\section*{Gap sensitivity of a moving-gate transistor}

A field-effect transistor whose gate is suspended above the channel converts a change of the air gap $g$ into a change of drain current $I$. The figure of merit derived here is the relative gap sensitivity
\begin{equation}
S=\frac{1}{I}\frac{\partial I}{\partial g},
\label{eq:def}
\end{equation}
taken at fixed terminal voltages. A negative $S$ means that the current rises when the gate approaches the channel.

\subsection*{Premises and conventions}

The device is an n-channel transistor on a p-type substrate. Source and substrate are at zero potential, the gate is at $V_G$ and the drain at $V_D$. The symbols $Q_n$ and $Q_d$ denote the magnitudes, per unit area, of the electron charge in the channel and of the ionised-acceptor charge in the depletion layer. Both are positive numbers. The elementary charge is $q$. The premises are as follows.

\begin{enumerate}
\item The gate is an equipotential conductor, parallel to the substrate. It is separated from the semiconductor by an air gap $g$ of permittivity $\varepsilon_0$ and an oxide of thickness $d_{ox}$ and relative permittivity $\varepsilon_r$.
\item The channel is long, so that the field in the gap and the oxide is vertical at each position along it (gradual-channel approximation).
\item There is no fixed charge in the oxide or at its two surfaces. The flat-band voltage $V_{FB}$ is then the work-function difference between gate and substrate, expressed as a voltage, and does not depend on $g$.
\item In the inverted channel the surface potential is $\psi=2\phi_F+V$, where $\phi_F$ is the Fermi potential of the substrate and $V$ is the channel potential relative to the source.
\item The current is carried by drift with a constant mobility $\mu$. The channel has width $W$ and length $L$.
\item The device is in saturation: the channel charge vanishes at the drain end, and the shortening of the channel beyond that point is neglected.
\item The gate moves slowly enough for the charges to stay in equilibrium with the momentary gap.
\end{enumerate}

\subsection*{Step 1: charge under the suspended gate}

With no fixed charge between gate and semiconductor, the displacement field $D$ is the same in air and oxide. By Gauss's law its magnitude equals the total semiconductor charge per area, $D=Q_n+Q_d$. The field is $D/\varepsilon_0$ in the air and $D/(\varepsilon_0\varepsilon_r)$ in the oxide. The voltage across both layers is therefore
\begin{equation}
V_G-V_{FB}-\psi=\frac{D}{\varepsilon_0}\left(g+\frac{d_{ox}}{\varepsilon_r}\right).
\end{equation}
This defines the effective gap and the capacitance per area,
\begin{equation}
g_e=g+\frac{d_{ox}}{\varepsilon_r},\qquad C=\frac{\varepsilon_0}{g_e}.
\label{eq:ge}
\end{equation}
Inserting $\psi=2\phi_F+V$ and abbreviating
\begin{equation}
U=V_G-V_{FB}-2\phi_F
\end{equation}
gives the charge balance at channel potential $V$,
\begin{equation}
Q_n(V)+Q_d(V)=C\,(U-V).
\label{eq:balance}
\end{equation}
The depletion charge is fixed by the surface potential and the doping. At a given $V$ it does not depend on $g$.

The threshold voltage $V_T$ is the gate voltage at which $Q_n(0)=0$. With $Q_0=Q_d(0)$, equation \eqref{eq:balance} yields
\begin{equation}
V_T=V_{FB}+2\phi_F+\frac{Q_0}{C}
=V_{FB}+2\phi_F+\frac{Q_0\,g_e}{\varepsilon_0}.
\label{eq:vt}
\end{equation}
The threshold thus depends on the gap and has to be evaluated at the gap in question. In what follows $V_G>V_T$, which is the same as $CU>Q_0$.

\subsection*{Step 2: saturation current}

Drift gives $I=\mu W Q_n\,dV/dx$ at each position $x$. The current is the same at all positions, so integration from source to drain end gives
\begin{equation}
I=\frac{\mu W}{L}\int_0^{V_S}Q_n(V)\,dV,\qquad Q_n(V_S)=0.
\label{eq:current}
\end{equation}
Here $V_S$ is the pinch-off potential, and saturation requires $V_D\ge V_S$. This potential exists and is unique. By \eqref{eq:balance}, $Q_n$ is positive at $V=0$ and negative at $V=U$. It falls steadily in between, because $Q_d$ does not decrease with $V$.

\subsection*{Step 3: differentiation with respect to the gap}

Both the integrand and the upper limit in \eqref{eq:current} depend on $g$. Leibniz's rule gives
\begin{equation}
\frac{\partial I}{\partial g}=\frac{\mu W}{L}\left[Q_n(V_S)\frac{\partial V_S}{\partial g}+\int_0^{V_S}\frac{\partial Q_n}{\partial g}\,dV\right].
\end{equation}
The first term vanishes because $Q_n(V_S)=0$. For the second, $\partial g_e/\partial g=1$ implies $\partial C/\partial g=-C/g_e$. Since $Q_d$ is independent of $g$ at fixed $V$,
\begin{equation}
\frac{\partial Q_n}{\partial g}=-\frac{C(U-V)}{g_e}=-\frac{Q_n+Q_d}{g_e}.
\end{equation}
Division by \eqref{eq:current} leads to the general result
\begin{equation}
S=-\frac{1}{g_e}\left[1+\frac{\int_0^{V_S}Q_d\,dV}{\int_0^{V_S}Q_n\,dV}\right].
\label{eq:general}
\end{equation}
The first term in the bracket comes from the capacitance that multiplies the mobile charge. The second comes from the gate voltage needed to balance the depletion charge, which grows with the gap.

\subsection*{Step 4: equivalent gate voltage}

The same rule applied to the gate voltage gives the transconductance. At fixed $V$, $\partial Q_n/\partial V_G=C$, and the boundary term again vanishes:
\begin{equation}
g_m=\frac{\partial I}{\partial V_G}=\frac{\mu W}{L}\,C\,V_S.
\end{equation}
The gap derivative from Step 3 contains $\int_0^{V_S}(U-V)\,dV=V_S(U-V_S/2)$. Hence
\begin{equation}
\frac{\partial I}{\partial g}=-g_m\,\frac{U-V_S/2}{g_e}.
\label{eq:equiv}
\end{equation}
To first order, a gap change $\delta g$ acts on the current like a gate-voltage change $-\delta g\,(U-V_S/2)/g_e$. The factor $(U-V_S/2)/g_e$ is the field in the air gap, averaged over the channel potential from $0$ to $V_S$.

\subsection*{Step 5: uniform depletion charge}

Suppose first that the depletion charge keeps its source value $Q_0$ along the whole channel. This is an additional premise, and it produces the square-law transistor. Equations \eqref{eq:balance} and \eqref{eq:vt} then give
\begin{equation}
Q_n(V)=C(V_G-V_T-V),\qquad V_S=V_G-V_T.
\end{equation}
The two integrals are
\begin{equation}
\int_0^{V_S}Q_n\,dV=\frac{C}{2}(V_G-V_T)^2,\qquad
\int_0^{V_S}Q_d\,dV=Q_0(V_G-V_T).
\end{equation}
From \eqref{eq:vt}, $Q_0=C(V_T-V_{FB}-2\phi_F)$. Insertion in \eqref{eq:general} gives
\begin{equation}
S_u=-\frac{1}{g_e}\left[1+\frac{2\,(V_T-V_{FB}-2\phi_F)}{V_G-V_T}\right],
\label{eq:uniform}
\end{equation}
with $V_T$ evaluated at the actual gap. The subscript $u$ marks the uniform depletion charge.

\subsection*{Step 6: depletion charge of a uniformly doped substrate}

In a thick substrate with uniform acceptor density $N_A$ and relative permittivity $\varepsilon_s$, the depletion layer widens towards the drain. In the depletion approximation a layer of width $w$ holds the charge $Q_d=qN_Aw$ and supports the potential $\psi=qN_Aw^2/(2\varepsilon_s\varepsilon_0)$. Elimination of $w$ gives
\begin{equation}
Q_d=\sqrt{2\varepsilon_s\varepsilon_0qN_A\psi}=C\gamma\sqrt{\psi},\qquad
\gamma=\frac{\sqrt{2\varepsilon_s\varepsilon_0qN_A}}{C}.
\label{eq:gamma}
\end{equation}
The body coefficient $\gamma$ is proportional to $g_e$. Let $s_0=\sqrt{2\phi_F}$ and $s_1=\sqrt{2\phi_F+V_S}$. The pinch-off condition $C(U-V_S)=Q_d(V_S)$ becomes a quadratic equation for $s_1$,
\begin{equation}
s_1^2+\gamma s_1=V_G-V_{FB},
\end{equation}
whose positive root is
\begin{equation}
s_1=\sqrt{V_G-V_{FB}+\frac{\gamma^2}{4}}-\frac{\gamma}{2},\qquad V_S=s_1^2-2\phi_F.
\label{eq:pinch}
\end{equation}
Define the integrals of total and depletion charge, each divided by $C$:
\begin{align}
A_t&=\int_0^{V_S}(U-V)\,dV=UV_S-\frac{V_S^2}{2},\label{eq:at}\\
A_d&=\int_0^{V_S}\gamma\sqrt{2\phi_F+V}\,dV=\frac{2\gamma}{3}\left(s_1^3-s_0^3\right).\label{eq:ad}
\end{align}
The integral of $Q_n/C$ is $A_t-A_d$, so the current and its sensitivity are
\begin{equation}
I=\frac{\mu W}{L}\,C\,(A_t-A_d),\qquad
S=-\frac{1}{g_e}\,\frac{A_t}{A_t-A_d}.
\label{eq:bulk}
\end{equation}

\subsection*{Step 7: the uniform-charge formula as a lower bound}

For the same $V_G$, $V_T$ and $g_e$, the magnitude of \eqref{eq:bulk} exceeds that of \eqref{eq:uniform}. To prove this, let $f$ be the share of the depletion charge in the total charge integral,
\begin{equation}
f=\frac{\int_0^{V_S}Q_d\,dV}{\int_0^{V_S}(Q_n+Q_d)\,dV},\qquad
|S|=\frac{1}{g_e}\,\frac{1}{1-f}.
\end{equation}
A larger $f$ means a larger $|S|$. Write $X=CU$ and $Q_1=Q_d(V_S)$. The total charge falls linearly from $X$ at the source to $Q_1$ at pinch-off, so its average over $V$ is $(X+Q_1)/2$. The function $Q_d(V)$ in \eqref{eq:gamma} is concave, so its average is at least $(Q_0+Q_1)/2$. Therefore
\begin{equation}
f\ge\frac{Q_0+Q_1}{X+Q_1}.
\end{equation}
For the uniform charge, $Q_1=Q_0$ and the share is $f_u=2Q_0/(X+Q_0)$. The difference obeys
\begin{equation}
f-f_u\ge\frac{Q_0+Q_1}{X+Q_1}-\frac{2Q_0}{X+Q_0}
=\frac{(Q_1-Q_0)(X-Q_0)}{(X+Q_1)(X+Q_0)}>0.
\end{equation}
Both factors in the numerator are positive: $Q_1>Q_0$ because the depletion layer widens towards the drain, and $X>Q_0$ because $V_G>V_T$. Equation \eqref{eq:uniform} thus gives a lower bound on $|S|$ for the uniformly doped substrate, while \eqref{eq:bulk} gives its value.

\subsection*{Numerical illustration: polysilicon gate over an air gap}

A suspended polysilicon gate has an air gap of 200 nm under bias, above an oxide of 10 nm. The gate voltage is 10 V, the ratio $W/L$ is 10, and the drain voltage lies above $V_S$. The substrate is a model semiconductor with these assumed parameters:

\begin{itemize}
\item relative permittivity of the oxide: 4
\item relative permittivity of the substrate: 12
\item acceptor density: 10¹⁵ cm$^{-3}$
\item Fermi potential $\phi_F$: 0.3 V
\item flat-band voltage: −0.9 V
\item electron mobility: 500 cm$^2$/(V\,s)
\end{itemize}

Equation \eqref{eq:ge} gives an effective gap of 202.5 nm. The body coefficient from \eqref{eq:gamma} is 4.22 V$^{1/2}$, and the threshold voltage from \eqref{eq:vt} is 2.97 V.

The pinch-off potential from \eqref{eq:pinch} is 2.67 V. Equations \eqref{eq:at} and \eqref{eq:ad} then give $A_t$ = 23.9 V$^2$ and $A_d$ = 15.3 V$^2$. With \eqref{eq:bulk} the drain current is 188 $\mu$A, and the sensitivity is
\begin{equation}
|S|=1.37\ \%\ \text{per nm}.
\end{equation}
To first order, a gate displacement of 1 nm towards the substrate raises the current by 2.58 $\mu$A. By \eqref{eq:equiv} this displacement is equivalent to a gate-voltage increase of 44.3 mV.

The uniform-charge formula \eqref{eq:uniform} gives 0.953 \% per nm for the same threshold and bias. The value for the uniformly doped substrate is larger by a factor of 1.44, in agreement with the bound of Step 7. These values are those of the model with the assumed parameters.

The sensitivity falls as the gate voltage rises, and the uniform-charge formula stays below the value for the uniformly doped substrate over the whole range shown. The curves give $|S|$ from \eqref{eq:uniform} and \eqref{eq:bulk} against $V_G$ in saturation, with the air gap held at 200 nm and the oxide and substrate parameters as above. The horizontal line marks $1/g_e$, the contribution of the capacitance alone.

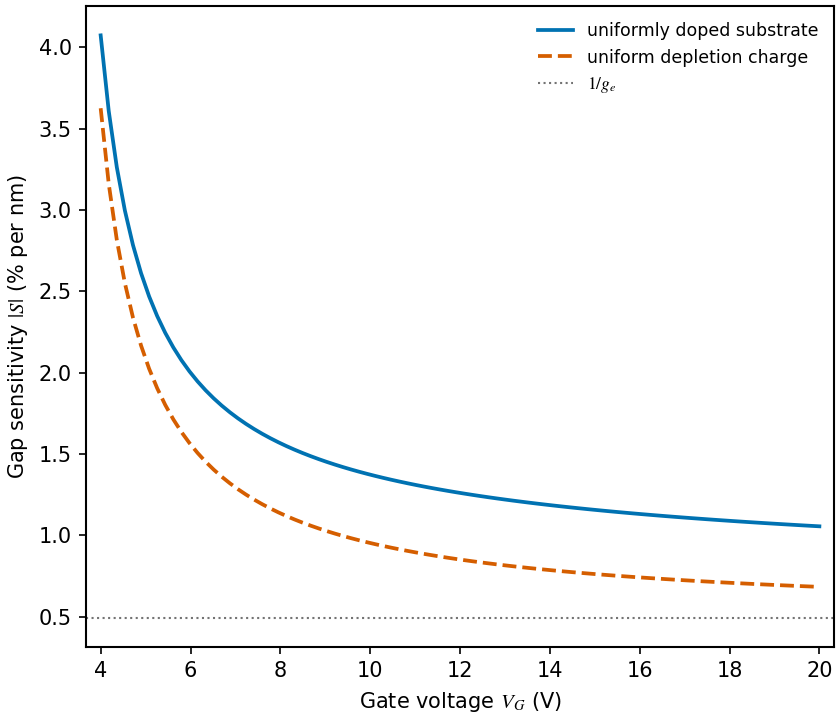

